# Limiting epitaxial thickness from a critical roughness

## 1. A wrong attempt

**Wrong from the outset.** The attempt in this section ends in a wrong formula, labelled (W), according to which the thickness that a film reaches before crystalline growth fails would vary as the inverse square of the growth rate. The premises and the numbered equations are sound, and the mended derivation uses them again.

**On the symbols.** A film grows at a constant mean rate $R$, a thickness per unit time, on a laterally unbounded surface that is flat at $t=0$. Its height above the starting plane at the lateral position $\mathbf r$ is $Rt+z(\mathbf r,t)$, where $z$ has zero mean. The roughness is $w=\langle z^2\rangle^{1/2}$, the brackets denoting an average over the random arrivals of atoms.

**On the premises.** The results hold under four assumptions.

1. Atoms are incorporated independently, at random places and times. Each adds a volume $\Omega$, and none leaves again. This shot noise is the sole source of randomness in the model.
2. The surface is smoothed by a diffusion current driven by differences of curvature. The current is isotropic and linear in $z$, its coefficient $K$ is constant during a run, and the surface is a continuum.
3. The alloy counts as one species of uniform composition, with one atomic volume and one mobility. The film has the lattice constant of the relaxed layer beneath it, so the chemical potential is given no elastic term.
4. Crystalline growth fails when $w$ reaches a critical value $w_c$. The limiting thickness $h_{\rm epi}$ is the mean thickness of the film at that moment.

**On the setting.** The example is a model of Si$_{1-x}$Ge$_x$ with $x$ = 0.5, grown on a relaxed layer of the same composition at 300 °C and at the rate $R_0$ = 0.05 nm/s. The assumed parameters are $\Omega$ = 0.02 nm³, $K$ = 0.02 nm⁴/s at this temperature, and $w_c$ = 0.2 nm. Every thickness and time computed below belongs to this model and is no measured property of the alloy.

**The attempt, first line.** Premises 1 to 3 give a linear equation with a white noise $\eta$ of zero mean:

$$\frac{\partial z}{\partial t}=-K\nabla^4z+\eta,\qquad \langle\eta(\mathbf r,t)\,\eta(\mathbf r',t')\rangle=\Omega R\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t'). \tag{1}$$

**Second line.** Solving (1) mode by mode from the flat start and adding the variances of the modes gives

$$w^2=\Omega R\sqrt{\frac{t}{32\pi K}}. \tag{2}$$

Section 4 supplies the steps behind both lines.

**Third line.** Setting $w=w_c$, squaring (2) and solving for $t$ gives

$$t_c=\frac{32\pi K w_c^4}{\Omega^2R^2}. \tag{3}$$

**Last line, wrong.** The attempt argues that (3) marks the point where crystalline growth ends and is therefore the limiting thickness. It writes

$$h_{\rm W}=\frac{32\pi K w_c^4}{\Omega^2R^2}\qquad\text{(wrong)}. \tag{W}$$

It inserts the parameters as bare numbers, in nanometres and seconds, and reports the wrong thickness of 3220 nm. It adds the equally wrong prediction that halving the rate would make the crystalline layer four times as thick.

## 2. The symptom

**Beside (W): the dimension.** Write $\mathsf L$ for length and $\mathsf T$ for time. Equation (1) requires $K$ to have the dimension $\mathsf L^4/\mathsf T$, since $K\nabla^4z$ is a velocity. The right side of (W) then has the dimension

$$\frac{(\mathsf L^4/\mathsf T)\,\mathsf L^4}{\mathsf L^6\,(\mathsf L/\mathsf T)^2}=\mathsf T.$$

All lengths cancel. The supposed thickness is a time, and the unit "nm" was attached to it after the arithmetic.

**Beside the reported number: a change of clock.** In nanometres and minutes the same model has $K$ = 1.20 nm⁴/min and $R_0$ = 3 nm/min. Formula (W) now returns 53.6 where it returned 3220 before. The film and the unit of length are unchanged, so a true thickness would have kept its numerical value.

**Beside the exponent: a test without units.** Take the mean thickness $h=Rt$ as the independent variable in (1). Dividing by $R$, putting $\xi=\eta/R$ and using $\delta(t-t')=R\,\delta(h-h')$ gives

$$\frac{\partial z}{\partial h}=-\frac KR\,\nabla^4z+\xi,\qquad \langle\xi(\mathbf r,h)\,\xi(\mathbf r',h')\rangle=\Omega\,\delta^2(\mathbf r-\mathbf r')\,\delta(h-h'). \tag{4}$$

The rate has dropped out of the noise, and $K$ and $R$ enter through the single ratio $K/R$. The thickness at which $w$ reaches $w_c$ must therefore be a function of $K/R$, $\Omega$ and $w_c$.

Multiply $K$ and $R$ by the same factor $\lambda$. Equation (4) is unchanged: the surface passes through the same statistical states at the same thicknesses, $\lambda$ times as fast. Yet (W), which contains $K/R^2$, is divided by $\lambda$. A thickness proportional to $K$ has to be inversely proportional to the first power of $R$, and this conclusion needs no solution of the growth equation.

## 3. The faulty line

**Between (3) and (W).** Equation (2) gives the roughness as a function of time, so solving it for $w=w_c$ yields the time of breakdown. Premise 4 asks for the thickness deposited during that time. The faulty step is the identification $h_{\rm W}=t_c$, which omits the multiplication by the growth rate. The line should read

$$h_{\rm epi}=R\,t_c. \tag{5}$$

**On the two powers of $R$.** The square of (2) contains the product $R^2t=R\,(Rt)$. One of the two factors of $R$ joins $t$ to form the thickness, and the other remains as the dependence on rate at a given thickness. At fixed $K$ and $w_c$, a film grown twice as fast reaches the critical roughness in a quarter of the time. It gains thickness twice as fast during that time and so fails at half the thickness. The attempt kept the quarter and lost the factor 2.

**On the checks that (W) passes.** The omitted factor contains none of $K$, $w_c$ and $\Omega$. Formula (W) therefore has the right power of each, and at fixed $R$ it has the right relative change with temperature. A check of any of these dependences leaves the error hidden, whereas the dimension and the scaling of (4) expose it.

## 4. The mended derivation

**Beside (1): why the noise strength is $\Omega R$.** During a time $\tau$ a patch of area $A$ receives on average $\bar N=RA\tau/\Omega$ atoms. Independent arrivals obey Poisson statistics, so the variance of their number is also $\bar N$. Each atom raises the mean height of the patch by $\Omega/A$, and the variance of the deposited height is

$$\left(\frac\Omega A\right)^2\bar N=\frac{\Omega R\,\tau}{A}. \tag{6}$$

A white noise of strength $\Gamma$, averaged over the patch and integrated over $\tau$, has the variance $\Gamma\tau/A$. Comparison with (6) fixes $\Gamma=\Omega R$.

**Beside (1): where $K$ comes from.** To first order in $z$, the chemical potential of a surface atom is $\mu=\mu_0-\Omega\gamma\nabla^2z$, where $\mu_0$ belongs to the flat surface and $\gamma>0$ is the surface stiffness. A crest has $\nabla^2z<0$ and hence a raised chemical potential. Mobile atoms of areal density $n$ and diffusion coefficient $D$ carry, by the Einstein relation, the current $\mathbf J=-(Dn/k_BT)\nabla\mu$ at the temperature $T$. This current changes the height at the rate $-\Omega\nabla\cdot\mathbf J=-K\nabla^4z$, with

$$K=\frac{Dn\gamma\,\Omega^2}{k_BT}. \tag{7}$$

A ripple of wavenumber $q$ thus decays at the rate $Kq^4$. Being a divergence, the diffusion term moves material without adding or removing any. The mean thickness stays equal to $Rt$ however rough the surface becomes, which justifies (5).

**Between (1) and (2): one mode.** Use the convention $z_{\mathbf q}=\int d^2r\,z\,e^{-i\mathbf q\cdot\mathbf r}$, with the measure $d^2q/(2\pi)^2$ in the inverse transform. For a flat start the solution of (1) is

$$z_{\mathbf q}(t)=\int_0^t e^{-Kq^4(t-s)}\,\eta_{\mathbf q}(s)\,ds,$$

and the noise obeys $\langle\eta_{\mathbf q}(s)\eta_{\mathbf q'}(s')\rangle=(2\pi)^2\Omega R\,\delta^2(\mathbf q+\mathbf q')\,\delta(s-s')$. Define the spectrum $S$ by $\langle z_{\mathbf q}z_{\mathbf q'}\rangle=(2\pi)^2\delta^2(\mathbf q+\mathbf q')\,S(q,t)$. The delta function in time removes one of the two time integrals and leaves

$$S(q,t)=\Omega R\int_0^te^{-2Kq^4(t-s)}\,ds=\Omega R\,\frac{1-e^{-2Kq^4t}}{2Kq^4}. \tag{8}$$

The factor 2 appears because a variance decays twice as fast as an amplitude. The length $\ell=(2Kt)^{1/4}$ separates two limits. For $q\ell\ll1$ the spectrum tends to $\Omega Rt$, the accumulated noise without smoothing. For $q\ell\gg1$ it tends to $\Omega R/(2Kq^4)$, at which smoothing balances the supply of new noise.

**Between (1) and (2): the sum over modes.** The variance of the height is the integral of $S$ over the plane of wave vectors. Substitute $u=q^2\ell^2$, so that $q\,dq=du/(2\ell^2)$ and $S=\Omega Rt\,(1-e^{-u^2})/u^2$:

$$w^2=\frac1{2\pi}\int_0^\infty S\,q\,dq=\frac{\Omega Rt}{4\pi\ell^2}\int_0^\infty\frac{1-e^{-u^2}}{u^2}\,du.$$

Integrate by parts. The boundary term $-(1-e^{-u^2})/u$ vanishes at both ends, and the remainder is $2\int_0^\infty e^{-u^2}du=\sqrt\pi$. Hence

$$w^2=\frac{\Omega Rt}{4\sqrt\pi\,\ell^2},\qquad w^4=\frac{\Omega^2R^2t^2}{16\pi\cdot2Kt}=\frac{\Omega^2R^2t}{32\pi K}, \tag{9}$$

which is (2), with the origin of the factor $32\pi$ in view.

**Beside (9): why a fourth power appears.** The first form in (9) equals the counting variance (6) for the time $t$ and a patch of area $A=4\sqrt\pi\,\ell^2$. Diffusion in effect averages the deposit over this patch. The deposit grows as $t$ and the area as $t^{1/2}$, so the variance grows as $t^{1/2}$ and the roughness as $t^{1/4}$. Inverting this relation produces the fourth power of $w_c$.

**The mended last line.** Replace $Rt$ by $h$ in (9) before applying the criterion. Then $w^4=\Omega^2Rh/(32\pi K)$, and $w=w_c$ gives

$$\boxed{h_{\rm epi}=\frac{32\pi K\,w_c^4}{\Omega^2R}} \tag{10}$$

in agreement with (3) and (5). The dimension is $(\mathsf L^4/\mathsf T)\,\mathsf L^4/(\mathsf L^6\cdot\mathsf L/\mathsf T)=\mathsf L$. The coefficient $K$ and the rate enter as $K/R$, as (4) demands. Both symptoms are gone.

**Beside (10): the condition for $1/R$.** The inverse proportionality holds when $K$ and $w_c$ are independent of the rate. If runs at different rates have $K\propto R^a$ and $w_c\propto R^b$, each being constant within a run, then

$$\frac{d\ln h_{\rm epi}}{d\ln R}=a+4b-1.$$

The exponent is $-1$ for $a=b=0$. It is $-2$ for $a=-1$ and $b=0$, so an inverse square can follow from the correct formula when $K$ itself falls as $1/R$. The attempt made no such assumption, and none would repair its dimension.

**Beside (10): the activation energy.** Put $\beta=1/(k_BT)$ and define the activation energy of a positive quantity $X$ as $E_X=-d\ln X/d\beta$, which is positive when $X$ rises with temperature. With $\Omega$ and $w_c$ independent of temperature, the logarithmic derivative of (10) gives the activation energy of the limiting thickness:

$$E_h=E_K-E_R. \tag{11}$$

When the rate is held fixed as the temperature changes, $E_R=0$ and the limiting thickness has the activation energy of $K$. By (7), a product $Dn\propto e^{-\beta E_d}$ with constant $E_d$ and constant $\gamma$ gives $E_K=E_d-k_BT$, the second term coming from the factor $1/(k_BT)$.

**Beside the infinite upper limit.** The integral leading to (9) includes wavelengths shorter than an atomic spacing. Removing all modes above a wavenumber $q_m$ lowers $w^2$ by an amount that (8) bounds:

$$\frac1{2\pi}\int_{q_m}^\infty S\,q\,dq\le\frac{\Omega R}{8\pi Kq_m^2}\equiv\varepsilon\,w_c^2.$$

The truncated surface therefore reaches $w_c$ no earlier than the full one, and no later than the moment when the full variance equals $(1+\varepsilon)w_c^2$. Since the thickness is proportional to $w^4$, its limiting thickness lies between $h_{\rm epi}$ and $(1+\varepsilon)^2h_{\rm epi}$. For the assumed cutoff $q_m=\pi/\Omega^{1/3}$ the model at $R_0$ has $\varepsilon$ = 3.71 × 10⁻⁴, and the thickness rises by at most 0.0743 %.

## 5. The size of the error

**The mended numbers.** At 300 °C and the rate $R_0$, equation (3) gives the breakdown time $t_c$ = 3220 s. The smoothing length has then grown to $\ell$ = 3.37 nm. Equation (10) gives the limiting thickness, denoted $h_0$ at this rate and temperature:

$h_0$ = 161 nm.

The attempt reported 3220 nm, which is too large by a factor of 20. Its number was the breakdown time in seconds.

**On that factor: it depends on the units.** Suppose that lengths are entered in a unit $L_0$ and times in a unit $\tau_0$. Formula (W) returns the number $t_c/\tau_0$, which the attempt reads as the length $L_0t_c/\tau_0$. The ratio of this length to the true thickness $Rt_c$ is $L_0/(R\tau_0)$, the reciprocal of the numerical value of the rate. With $L_0$ equal to one nanometre:

| Time unit | Rate in nm per time unit | Wrong thickness (nm) | Wrong/correct |
|---|---|---|---|
| second | 0.0500 | 3220 | 20 |
| minute | 3 | 53.6 | 0.333 |
| hour | 180 | 0.894 | 0.00556 |

The same mistake overestimates the thickness when the clock counts seconds and underestimates it when the clock counts minutes or hours. At a rate of one length unit per time unit the two numbers coincide, so a numerical check at that rate would miss the error.

**On the error that survives a calibration.** Suppose that (W) is multiplied by a constant chosen to reproduce $h_0$ at the rate $R_0$. That constant is $R_0$ itself, and the calibrated formula is

$$h_{\rm cal}=R_0\,t_c(R),\qquad \frac{h_{\rm cal}}{h_{\rm epi}}=\frac{R_0}{R}. \tag{12}$$

It has the dimension of a length but still contains $K/R^2$, so it still fails the scaling test of (4). Its error is now independent of the units. With $K$ and $w_c$ fixed at their assumed values:

| $R$ | $t_c$ (s) | Correct $h_{\rm epi}$ (nm) | Wrong $h_{\rm cal}$ (nm) | Wrong/correct |
|---|---|---|---|---|
| $R_0/4$ | 5.15 × 10⁴ | 643 | 2570 | 4 |
| $R_0/2$ | 1.29 × 10⁴ | 322 | 643 | 2 |
| $R_0$ | 3220 | 161 | 161 | 1 |
| $2R_0$ | 804 | 80.4 | 40.2 | 1/2 |
| $4R_0$ | 201 | 40.2 | 10.1 | 1/4 |

The wrong law exaggerates both the gain from slower growth and the loss from faster growth.

**On choosing a rate.** Let a crystalline layer of thickness $h_*$ = 500 nm be required at the same temperature. By (10) the rate must not exceed $R_0h_0/h_*$ = 0.0161 nm/s, and the run takes at least 8.63 hours. The calibrated wrong law would permit $R_0(h_0/h_*)^{1/2}$ = 0.0284 nm/s. Inserting that rate into (10) shows that the film then fails at the geometric mean $(h_0h_*)^{1/2}$ = 284 nm, which is 56.7 % of the required thickness.

How fast may the film be grown if it is to stay crystalline up to $h_*$? The plot shows $h_{\rm epi}$ and the wrong $h_{\rm cal}$ against the rate, with $K$ = 0.02 nm⁴/s and $w_c$ = 0.2 nm held fixed; the curves cross at the calibration rate $R_0$ = 0.05 nm/s. The correct curve meets $h_*$ at 0.0161 nm/s and the wrong one at 0.0284 nm/s, where the correct thickness has already fallen to 284 nm.

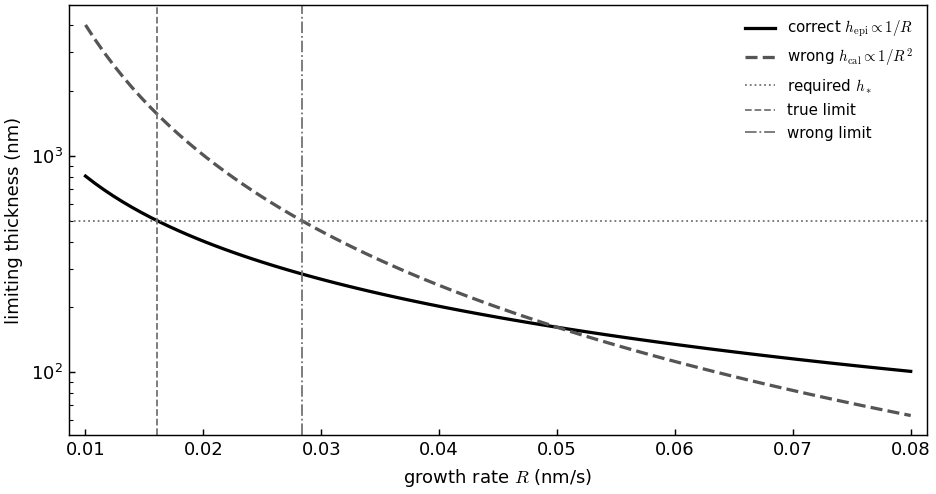

**On changing the temperature.** At a fixed rate, $h_{\rm cal}$ and $h_{\rm epi}$ share the activation energy $E_K$. If the rate is itself thermally activated, (11) gives $E_K-E_R$ for the limiting thickness, whereas $h_{\rm cal}\propto K/R^2$ has $E_K-2E_R$. The wrong value is too low by $E_R$, and for $E_R<E_K<2E_R$ it has the wrong sign.

Take the assumed constant values $E_K$ = 1.6 eV and $E_R$ = 1.0 eV, and raise the temperature from 300 °C to 325 °C. With the rate held at $R_0$, both formulas give 623 nm. With the rate following its own activation energy up to 0.117 nm/s, the correct activation energy is 0.60 eV, and the limiting thickness rises from 161 nm to 267 nm. The calibrated wrong formula has the activation energy −0.40 eV and predicts a fall to 115 nm.